# A cell length for TiCl₄ vapour

An optical monitor is to follow TiCl₄ vapour at 1 Torr and 298 K through its absorption near 282 nm. The photometer works well for absorbances $A$ from 0.3 to 1.5. How long should the cell be?

The absorbing state is mostly an excitation from the chlorine-based $t_1$ shell to the empty $e$ shell centred on titanium. Other excitations, "the rest", mix in and oppose its transition amplitude. If the rest is $r$ times the $t_1\to e$ part and is rescaled by $s$, the oscillator strength follows

$$f\propto(1+rs)^2 .$$

The starting point is a hybrid density-functional calculation (PBE0) in a small basis. Take the rest to be uncertain by ±10%.

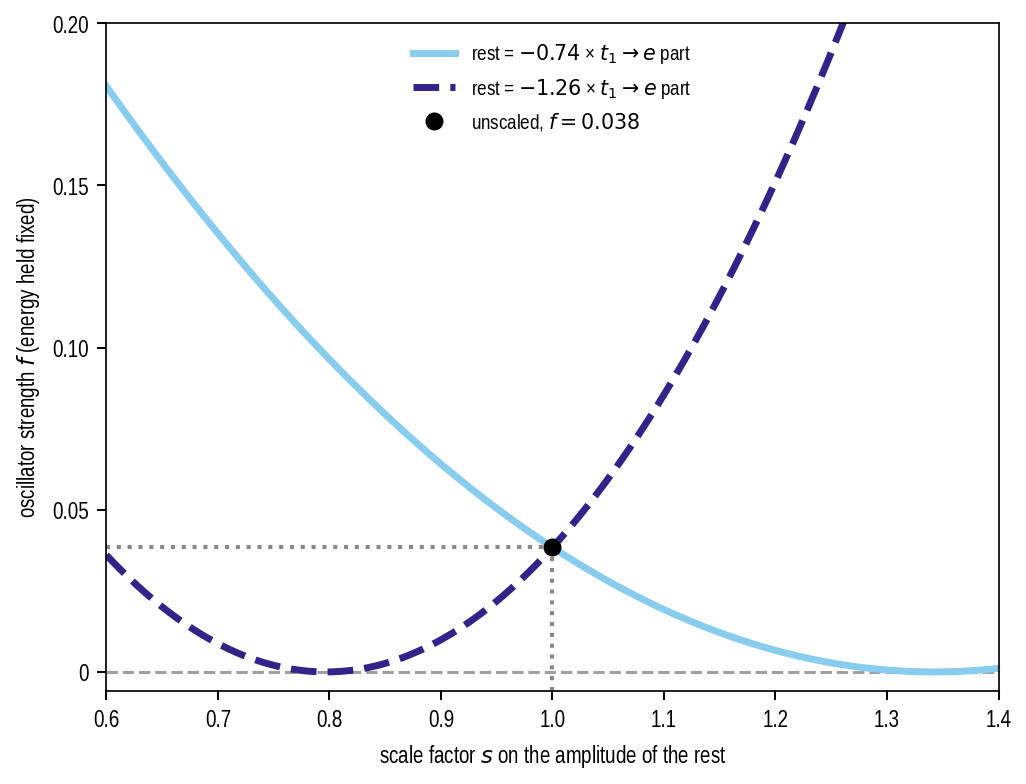

## Sizing the cell

Both curves pass through the black point, so the strength alone cannot tell them apart. The computed composition of the state can: it selects the solid curve.

For a Gaussian band with an assumed width of 0.5 eV, and with neighbouring bands left out,

$$A\approx2.9\,f\,L\qquad(L\text{ in cm}).$$

Read the solid curve at $s=0.9$ and $s=1.1$. The higher reading must not push $A$ above 1.5, which limits $L$ to about 8 cm. The lower one must still give 0.3, which requires about 5.4 cm.

**Choice: 6.5 cm.** Over the whole ±10% range, the absorbance could still shift by a factor of 1.2 either way, for instance through a different band width, and stay within the photometer's limits.

A larger basis raises $f$ to 0.055. Find that height on the solid curve: it lies inside the chosen range of $s$. This supports the allowance of ±10% but does not prove it, and the model's strength is not a prediction for the real vapour. Calibrate the finished cell with a known amount of TiCl₄.

## Using the law again

The photometer accepts a fivefold span of absorbance. A single cell can therefore work only if the largest and smallest possible $f$ differ by less than a factor of five. On the dashed curve, the same two values of $s$ give a span of more than eight, and no length would do. Equal strengths at the black point can thus lead to different designs.

Now suppose the rest on the solid curve is uncertain by a fraction $\delta$ either way. Amplitudes may differ by at most $\sqrt5$, so the limit is

$$\frac{0.26+0.74\,\delta}{0.26-0.74\,\delta}=\sqrt5,\qquad \delta\approx0.13 .$$

The ±10% design fits. For ±20%, compare the solid curve at 0.8 and 1.2: the span is far too wide, so plan for two cells or an adjustable path. The weaker the sum left after cancellation, the more accurately its parts must be known.